# Three captures that already give a logarithm

I want the logarithmic hot-electron trapping law from a system small enough to solve by hand. I take one small patch of the gate-drain access region of a model gallium nitride transistor, hard-switched at 125 °C. The patch can trap zero, one, two or three electrons, and that is enough to test a logarithm.

## The law I am comparing with

Let $n$ be the trapped electron density per area, $r_0$ the trapping rate per area when the patch is uncharged, and $n_0$ the density that lowers the rate by a factor $e$. The premise is

$$\frac{dn}{dt}=r_0e^{-n/n_0},\qquad n(0)=0 .$$

Separating the variables gives $n_0(e^{n/n_0}-1)=r_0t$, hence

$$n(t)=n_0\ln\!\left(1+\frac{r_0t}{n_0}\right).$$

For $r_0t\ll n_0$ this is linear, $n\simeq r_0t$. For $r_0t\gg n_0$, each factor of ten in time adds $n_0\ln 10$.

For the resistance I assume that each trapped electron removes one electron from the channel, uniformly over the patch and at fixed mobility. With initial channel density $n_s$ and initial patch resistance $R_0$,

$$\frac{\Delta R}{R_0}=\frac{n/n_s}{1-n/n_s}=\frac{n}{n_s}+\frac{(n/n_s)^2}{1-n/n_s}.$$

So a constant rise per decade needs two conditions: $n\ll n_s$, which makes the resistance linear in $n$, and $r_0t\gg n_0$, which makes $n$ linear in $\ln t$. The rise is then $R_0(n_0/n_s)\ln 10$ per decade. A constant resistance in series with the patch leaves $\Delta R$ unchanged.

## The patch

My premises for the small model are these.

1. Injection over a barrier limits trapping. Every injected electron is captured, and none is released.
2. The fraction of hot electrons with energy above $E$ is proportional to $e^{-E/\theta}$. I assume $\theta=$ 80 meV. The lattice thermal energy at 125 °C is 34.3 meV.
3. Each trapped electron raises the barrier by $\delta$, assumed to be 120 meV.
4. The patch starts with $N$ channel electrons, assumed to be 100.
5. After the third capture I stop the chain.

With $k$ electrons trapped, the rate of the next capture is therefore

$$\lambda_k=\lambda_0e^{-k/\nu}=\lambda_0b^{-k},\qquad \nu=\frac{\theta}{\delta},\qquad b=e^{1/\nu},\qquad k=0,1,2 .$$

Here $\nu=$ 0.667 and $b=$ 4.48. Each capture makes the next one slower by the factor $b$.

If the patch area is $A$, the translation to densities is $n=k/A$, $r_0=\lambda_0/A$, $n_0=\nu/A$ and $n_s=N/A$. For an assumed $n_s$ of 8 × 10¹² cm$^{-2}$, the area is 1250 nm$^2$ and $n_0$ is 5.33 × 10¹⁰ cm$^{-2}$.

## Putting hard switching into the rate

Hot electrons are injected only while high voltage and current overlap. I take a switching period $t_c$ of 10 µs and an overlap $t_o$ of 10 ns at the start of each period. The trapping clock advances by $t_o$ per period, so the cycle-averaged rate is

$$\lambda_0=g\,\Gamma\,\frac{t_o}{t_c}.$$

$\Gamma$ is the capture rate of the uncharged patch during overlap at 25 °C, assumed to be 50 s$^{-1}$. The factor $g$, assumed to be 0.4, represents the reduced hot-electron rate at 125 °C. I hold $\theta$ and $\delta$ equal at the two temperatures, so that $g$ carries the whole temperature change.

This gives $\lambda_0=$ 0.0200 s$^{-1}$. Replacing the pulsed clock by its average displaces each capture by less than one period: the two clocks agree at the start of every period, and both increase between those points.

## Solving for the arrival times

The wait in state $k$ is exponentially distributed with mean $1/\lambda_k$. Let $T_k$ be the mean time at which the $k$th electron is trapped. I add the waits:

$$T_k=\sum_{j=0}^{k-1}\frac{1}{\lambda_j}
=\frac{1}{\lambda_0}\left(1+b+\cdots+b^{k-1}\right)
=\frac{b^k-1}{\lambda_0(b-1)} .$$

Solving for $k$ gives

$$\boxed{k=\nu\ln\!\left(1+\frac{T_k}{\tau}\right),\qquad \tau=\frac{1}{\lambda_0(b-1)} .}$$

This is the logarithmic law, and it holds exactly at $k=0,1,2,3$. No continuum approximation has entered.

Three captures are also the fewest that test it. The times $T_1$ and $T_2$ fix the two parameters, through $\lambda_0=1/T_1$ and $b=T_2/T_1-1$. The third time then has no freedom left:

$$\frac{T_3-T_2}{T_2-T_1}=\frac{T_2-T_1}{T_1}=b .$$

## Numbers

I evaluate the continuum law for the same patch as well. Its time to reach $k$ trapped electrons is $t_k=\nu(b^k-1)/\lambda_0$. The resistance column uses the full expression $\Delta R_k/R_0=k/(N-k)$.

| $k$ | Barrier rise (meV) | $T_k$ at 125 °C (s) | $T_k$ at 25 °C (s) | Continuum $t_k$ at 125 °C (s) | $\Delta R_k/R_0$ (%) |
|---|---|---|---|---|---|
| 1 | 120 | 50 | 20 | 116 | 1.01 |
| 2 | 240 | 274 | 110 | 636 | 2.04 |
| 3 | 360 | 1280 | 511 | 2970 | 3.09 |

The resistance rises in nearly equal steps, while the waits between them grow by the factor $b$. That is the logarithm in its most direct form.

## Is the rise per decade constant yet?

Between captures $k$ and $k+1$, the slope is one electron divided by $\log_{10}(T_{k+1}/T_k)$ decades. The time ratio is

$$\frac{T_{k+1}}{T_k}=b+\frac{b-1}{b^k-1},\qquad k\geq1 .$$

It exceeds $b$ and falls towards $b$ as $k$ grows in a longer chain with the same rule. The slope therefore rises towards $1/\log_{10}b=\nu\ln10$.

For the patch, I find 1.35 electrons per decade between the first and second captures, and 1.50 between the second and third. The late-time value is 1.54. The remaining difference comes from the 1 inside the logarithm.

The late, linear resistance law predicts a rise of 1.54 % of $R_0$ per decade. The last two rows of the table give 1.57 %. Two corrections act in opposite directions here. The 1 inside the logarithm lowers the slope, while depletion of the channel raises each resistance step:

$$\frac{R_{k+1}-R_k}{R_0}=\frac{N}{(N-k)(N-k-1)}>\frac1N .$$

For this pair of captures the depletion correction is the larger one.

## What the reduced rate changes

Each $T_k$ is proportional to $1/\lambda_0$. Going from 25 °C to 125 °C thus multiplies every mean arrival time by $1/g=$ 2.50. On a logarithmic time axis the points move together, by 0.398 decades, and their spacing stays the same.

The continuum law says the same thing at fixed time. When $r_0t\gg n_0$ holds for both rates, the reduction lowers the trapped density by

$$n_0\ln(1/g),$$

or 0.611 electrons per patch. It leaves the rise per decade at $n_0\ln10$. In this model a lower hot-electron rate delays the collapse without flattening it. Flattening requires a smaller $n_0/n_s$.

## Where the patch and the continuum differ

The two sets of times have a ratio that does not depend on $k$:

$$\frac{T_k}{t_k}=\frac{1}{\nu(e^{1/\nu}-1)} .$$

For the patch it is 0.431. The discrete chain is faster because its rate stays at $\lambda_k$ until a whole electron has arrived, whereas the continuum rate falls during that interval. The discreteness changes the time scale from $\nu/\lambda_0=$ 33.3 s to $\tau=$ 14.4 s. It does not change the prefactor $\nu$. As $\nu\to\infty$ the ratio tends to 1.

I must also keep apart two averages: the mean time at a fixed charge and the mean charge at a fixed time. The boxed law concerns the first. For the second, I solve the rate equations of the four-state chain with $u=\lambda_0t$. The probabilities $P_k$ of holding $k$ electrons are

$$P_0=e^{-u},\qquad P_1=\frac{b}{b-1}\left(e^{-u/b}-e^{-u}\right),$$

$$P_2=\frac{b^2}{(b-1)(b^2-1)}\left[e^{-u}-(b+1)e^{-u/b}+b\,e^{-u/b^2}\right],$$

and $P_3=1-P_0-P_1-P_2$. The mean charge is $\langle k\rangle=3-3P_0-2P_1-P_2$.

At $t=T_2$ this gives $\langle k\rangle=$ 1.70, whereas the boxed law assigns 2 to that time. The continuum law gives 1.48. The exact mean charge of this small chain lies between the two.

The boxed law runs above the exact mean charge and the continuum law below it, here plotted against time for the patch at 125 °C, with $\lambda_0=$ 0.0200 s$^{-1}$ and $\nu=$ 0.667 held fixed. At early times the mean charge and the continuum law nearly coincide. The points are the three mean arrival times, and they lie on the boxed law.

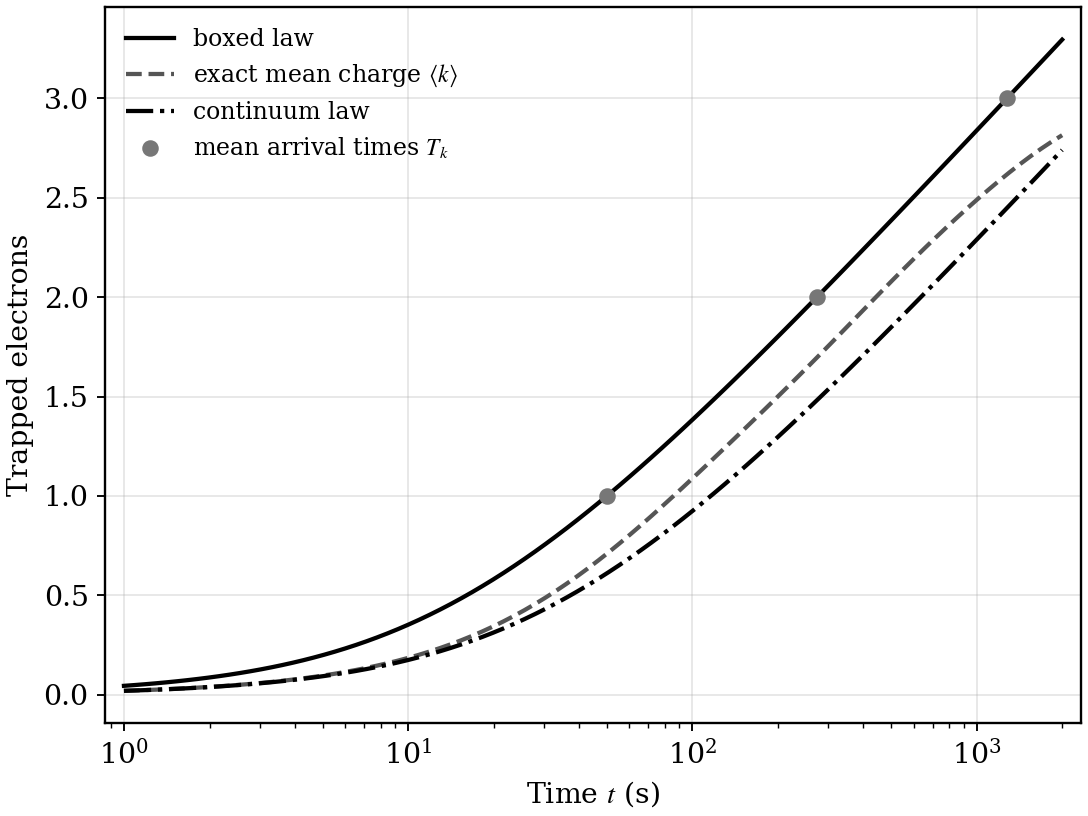

The scatter of the arrival times explains how this distinction disappears in a large patch. The waits are independent, so their variances add:

$$\frac{\operatorname{Var}(t_{\text{arrival}})}{T_k^2}
=\frac{(b^{2k}-1)(b-1)^2}{(b^2-1)(b^k-1)^2}
=\frac{\tanh(1/2\nu)}{\tanh(k/2\nu)} .$$

For the third capture the relative standard deviation is 0.806. Now I let the patch grow, with its chain extended by the same rule and with $n_0$ and $r_0$ fixed. Then $\nu=n_0A\to\infty$, while $k/\nu=n/n_0$ stays fixed. The numerator tends to zero and the denominator does not, so the arrival time becomes sharp. Since $T_k/t_k\to1$ as well, the trapped density at a fixed time follows

$$n(t)=n_0\ln\!\left(1+\frac{r_0t}{n_0}\right).$$

The mean arrival times of the three-capture patch thus follow the same logarithm, with the same prefactor, as the general law. They differ from the continuum times by one common factor, which tends to 1 in the large-patch limit.